\section*{Question}

A homogeneous, isotropic fluid mixture has number densities $\rho_i$ and total pair correlation functions $h_{ij}(r)$. An open region $K$, a convex body of volume $V$ and surface area $A$, is marked out inside the infinitely extended fluid, and particles cross its boundary freely. The finite-volume Kirkwood--Buff integral is defined by
\begin{equation}
G_{ij}(V)=V\left[\frac{\langle N_iN_j\rangle-\langle N_i\rangle\langle N_j\rangle}{\langle N_i\rangle\langle N_j\rangle}-\frac{\delta_{ij}}{\langle N_i\rangle}\right],
\end{equation}
where $N_i$ counts the particles of species $i$ in $K$.

\begin{enumerate}
\item[(a)] Express $G_{ij}(V)$ through $h_{ij}$ and the overlap of $K$ with a shifted copy of itself.
\item[(b)] Find the leading surface term for a convex body of fixed shape and growing size.
\item[(c)] Find the full weight function for a sphere of diameter $L$.
\item[(d)] Eliminate the $1/L$ term for the sphere and bound the remaining error.
\item[(e)] Evaluate the results for a damped-cosine model of $h$.
\end{enumerate}

\textbf{Premises and conventions.} The function $h$ is piecewise continuous and bounded, and the moments
\begin{equation}
M_n=\int r^n h(r)\,d^3r=4\pi\int_0^\infty r^{n+2}h(r)\,dr
\end{equation}
converge absolutely for $n=0$ and $n=1$. Where $M_3$ is used, its absolute convergence is assumed too. The infinite-volume integral is $G_\infty=M_0$. Throughout, $x=r/L$ and $(u)_+=\max(u,0)$.

\section*{Solution}

\subsection*{(a) Reduction to an overlap volume}

The density of ordered pairs of distinct particles, one of species $i$ at $\mathbf r_1$ and one of species $j$ at $\mathbf r_2$, is $\rho_i\rho_j[1+h_{ij}(|\mathbf r_2-\mathbf r_1|)]$. Integrating it over $K\times K$ and adding the self-pairs, which occur for $i=j$, gives
\begin{equation}
\langle N_iN_j\rangle=\delta_{ij}\langle N_i\rangle+\rho_i\rho_jV^2+\rho_i\rho_j\int_K\!\int_K h_{ij}(|\mathbf r_2-\mathbf r_1|)\,d^3r_1\,d^3r_2 .
\end{equation}
With $\langle N_i\rangle=\rho_iV$, the definition becomes, species indices now being dropped,
\begin{equation}
G(V)=\frac1V\int_K\!\int_K h(|\mathbf r_2-\mathbf r_1|)\,d^3r_1\,d^3r_2 .
\end{equation}
Replace $\mathbf r_2$ by $\mathbf r=\mathbf r_2-\mathbf r_1$. For fixed $\mathbf r$, the point $\mathbf r_1$ must lie in $K$ and $\mathbf r_1+\mathbf r$ must lie in $K$ as well. The permitted $\mathbf r_1$ therefore fill the intersection of $K$ with $K-\mathbf r$, whose volume is called $\Gamma(\mathbf r)$. Hence
\begin{equation}
G(V)=\int h(r)\,w(r)\,d^3r,\qquad w(r)=\frac{\overline{\Gamma(\mathbf r)}}{V}.
\label{eq:overlap}
\end{equation}
The bar is the average over the directions of $\mathbf r$. It may be taken because $h$ depends on $r$ alone.

\subsection*{(b) Surface term of a convex body}

Write $\mathbf r=r\mathbf n$ with $|\mathbf n|=1$, and cut $K$ by lines parallel to $\mathbf n$. Each line is labelled by the point $\mathbf y$ where it meets a plane perpendicular to $\mathbf n$. The lines that meet $K$ fill the projection of $K$, of area $P(\mathbf n)$. By convexity, each of them meets $K$ in a single segment, of length $\ell(\mathbf y)$. A segment of length $\ell$ and its copy shifted by $r$ along itself share the length $(\ell-r)_+=\ell-r+(r-\ell)_+$. Integration over the projection gives
\begin{equation}
\Gamma(\mathbf r)=\int(\ell-r)_+\,d^2y=V-rP(\mathbf n)+\int(r-\ell)_+\,d^2y ,
\label{eq:chord}
\end{equation}
since $\int\ell\,d^2y=V$.

Next, $P(\mathbf n)$ is averaged over directions. A surface element $dA$ with unit normal $\boldsymbol\nu$ projects onto the area $|\mathbf n\cdot\boldsymbol\nu|\,dA$. Apart from lines that touch the boundary tangentially, which project onto a set of zero area, each line crosses the surface twice. Therefore
\begin{equation}
P(\mathbf n)=\frac12\oint|\mathbf n\cdot\boldsymbol\nu|\,dA,\qquad
\overline{P}=\frac12\,A\int_0^1\mu\,d\mu=\frac A4 ,
\end{equation}
where $\mu=|\mathbf n\cdot\boldsymbol\nu|$ is uniformly distributed on $[0,1]$ for random $\mathbf n$. The weight is thus
\begin{equation}
w(r)=1-\frac14\frac{A}{V}\,r+R(r),\qquad R(r)=\frac1V\,\overline{\int(r-\ell)_+\,d^2y},\qquad 0\le R(r)\le\frac14\frac{A}{V}\,r .
\end{equation}
The upper bound follows from $(r-\ell)_+\le r$.

It remains to show that $R$ contributes less than order $1/L$. Let $K$ be a fixed body $K_1$ enlarged by the factor $L$, so that $V=L^3V_1$, $A=L^2A_1$, $\ell=L\ell_1$ and $d^2y=L^2d^2y_1$. Then
\begin{equation}
L\,R(r)=\frac1{V_1}\,\overline{\int(r-L\ell_1)_+\,d^2y_1}\le\frac14\frac{A_1}{V_1}\,r .
\end{equation}
At fixed $r$ the integrand tends to zero as $L\to\infty$ wherever $\ell_1>0$, that is, at almost every point of the projection. So $L\,R(r)\to0$. The product $|h|\,L\,R$ is bounded by a constant times $r|h|$, which is integrable because $M_1$ converges absolutely. Dominated convergence gives $L\int hR\,d^3r\to0$, and hence
\begin{equation}
\boxed{\,G(V)=G_\infty-\frac14\frac{A}{V}\int r\,h(r)\,d^3r+o(1/L)\,}
\label{eq:surface}
\end{equation}

\subsection*{(c) Sphere of diameter $L$}

A line at distance $b$ from the centre has the chord $\ell=\sqrt{L^2-4b^2}$, so $b\,db=-\tfrac14\ell\,d\ell$. The first form of (\ref{eq:chord}), with $d^2y=2\pi b\,db$, gives for $r\le L$
\begin{align}
\Gamma(r)&=\frac{\pi}{2}\int_r^L\ell(\ell-r)\,d\ell
=\frac{\pi}{2}\left[\frac{L^3-r^3}{3}-\frac{r(L^2-r^2)}{2}\right]\\
&=\frac{\pi L^3}{6}\left(1-\frac32x+\frac12x^3\right),
\end{align}
and $\Gamma=0$ for $r>L$. Division by $V=\pi L^3/6$ and insertion into (\ref{eq:overlap}) yield
\begin{equation}
\boxed{\,G(L)=\int_0^L h(r)\,4\pi r^2\left(1-\frac32x+\frac12x^3\right)dr\,}
\label{eq:sphere}
\end{equation}
For the sphere $A/V=\pi L^2/(\pi L^3/6)=6/L$, a quarter of which is $3/(2L)$. The linear term of (\ref{eq:sphere}) therefore agrees with (\ref{eq:surface}).

\subsection*{(d) Elimination of the $1/L$ term}

Multiplication by $L$ turns a term $c/L$ into the constant $c$, which differentiation removes, while $LG_\infty$ becomes $G_\infty$. This suggests the estimator
\begin{equation}
E(L)=\frac{d}{dL}\bigl[L\,G(L)\bigr].
\end{equation}
With $w(x)=1-\tfrac32x+\tfrac12x^3$ one has $w(1)=0$, so the moving upper limit in (\ref{eq:sphere}) contributes nothing. Under the integral, $\partial x/\partial L=-x/L$ gives
\begin{equation}
\frac{\partial}{\partial L}\bigl[L\,w(r/L)\bigr]=w-x\frac{dw}{dx}
=1-\frac32x+\frac12x^3+\frac32x-\frac32x^3=1-x^3 .
\end{equation}
Therefore
\begin{equation}
\boxed{\,E(L)=\int_0^L h(r)\,4\pi r^2\,(1-x^3)\,dr\,}
\label{eq:estimator}
\end{equation}
This weight belongs to the sphere, because its derivation used the spherical $w(x)$.

Differentiating an asymptotic expansion does not by itself control the remainder, so the error is found directly from (\ref{eq:estimator}). The integrand of $G_\infty$ is missing the fraction $x^3$ for $r<L$ and the fraction $1$ for $r>L$:
\begin{equation}
E(L)-G_\infty=-\int h(r)\,\min(1,x^3)\,d^3r .
\label{eq:error}
\end{equation}
Two consequences follow.

\begin{itemize}
\item For $x\le1$, $Lx^3\le Lx=r$; for $x>1$, $L<r$. So $L\min(1,x^3)\le r$, and at fixed $r$ the left side tends to zero as $L\to\infty$. With absolutely convergent $M_1$, dominated convergence gives $L[E(L)-G_\infty]\to0$: the $1/L$ term is gone.
\item If $M_3$ converges absolutely, $L^3\min(1,x^3)=\min(L^3,r^3)\le r^3$ gives
\begin{equation}
|E(L)-G_\infty|\le\frac1{L^3}\int r^3|h|\,d^3r,\qquad
\lim_{L\to\infty}L^3\,[E(L)-G_\infty]=-M_3 .
\label{eq:cubic}
\end{equation}
\end{itemize}

\subsection*{(e) Damped-cosine model}

Consider an unlike pair in a model liquid mixture whose two species have the same diameter $\sigma$. With $s=r/\sigma$, take
\begin{equation}
h=-1\quad(s<1),\qquad h=a\,e^{-(s-1)\sigma/\xi}\cos[2\pi(s-1)]\quad(s>1),
\end{equation}
with decay length $\xi=2\,\sigma$ and assumed amplitude $a=1$. The core and the oscillation period $\sigma$ are likewise assumptions of the model. All moments converge absolutely because of the exponential factor.

\textbf{Moments.} Put $q=\sigma/\xi-2\pi i$, so that the tail is $a\,\mathrm{Re}\,e^{-q(s-1)}$. Integration by parts gives
\begin{equation}
J_n=\int_1^\infty s^n e^{-q(s-1)}\,ds=\frac{1+nJ_{n-1}}{q},\qquad J_0=\frac1q ,
\end{equation}
and hence
\begin{equation}
J_2=\frac1q+\frac2{q^2}+\frac2{q^3},\qquad
J_3=\frac1q+\frac3{q^2}+\frac6{q^3}+\frac6{q^4}.
\end{equation}
Two further steps of the recursion give $J_5$. Adding the core contribution $-\int_0^1s^{n+2}ds=-1/(n+3)$,
\begin{equation}
\frac{M_n}{\sigma^{n+3}}=4\pi\left[-\frac1{n+3}+a\,\mathrm{Re}\,J_{n+2}\right].
\end{equation}
The values are
\begin{equation}
\frac{G_\infty}{\sigma^3}=-4.67897,\qquad
\frac{M_1}{\sigma^4}=-3.94609,\qquad
\frac{M_3}{\sigma^6}=-3.24367.
\end{equation}

\textbf{Finite spheres.} Numerical integration of (\ref{eq:sphere}) and (\ref{eq:estimator}) gives

\begin{center}
\begin{tabular}{ccccc}
\hline
$L/\sigma$ & $G(L)/\sigma^3$ & $[G(L)-G_\infty]/\sigma^3$ & $E(L)/\sigma^3$ & $[E(L)-G_\infty]/\sigma^3$\\
\hline
$10$ & $-4.08847$ & $0.590507$ & $-4.78168$ & $-0.102703$\\
$20$ & $-4.38322$ & $0.295756$ & $-4.67999$ & $-0.001011$\\
$40$ & $-4.53102$ & $0.147953$ & $-4.67892$ & $0.000051$\\
\hline
\end{tabular}
\end{center}

At $L=40\,\sigma$ the surface term predicts
\begin{equation}
-\frac{3M_1}{2L\sigma^3}=0.147978
\end{equation}
for the third column, and (\ref{eq:cubic}) predicts
\begin{equation}
-\frac{M_3}{L^3\sigma^3}=0.000051
\end{equation}
for the last column. Since $M_1<0$ in this model, the surface term raises $G(L)$ above $G_\infty$. In each of the three rows, $E(L)$ lies closer to $G_\infty$ than $G(L)$ does.

How do $G(L)$ and $E(L)$ approach $G_\infty$ as the sphere grows? Both are plotted against the diameter for $\xi=2\,\sigma$ and $a=1$, with $G_\infty$ as a horizontal line. $G(L)$ stays above the line and descends slowly, whereas $E(L)$ oscillates about it with a rapidly shrinking amplitude.

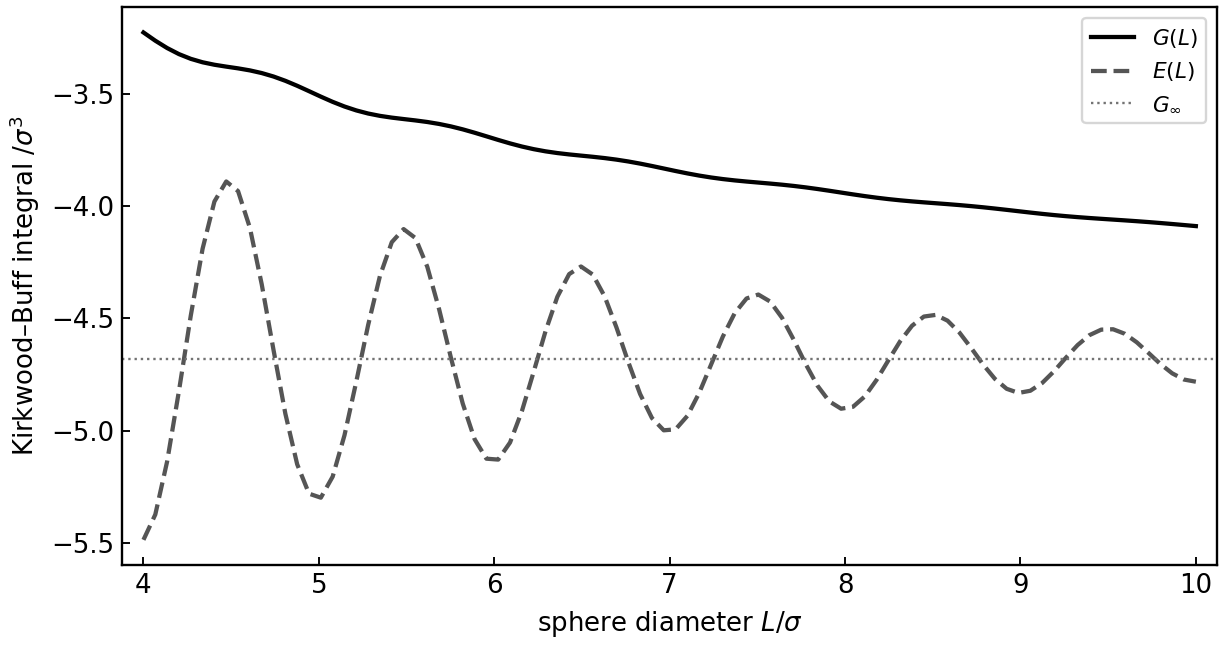

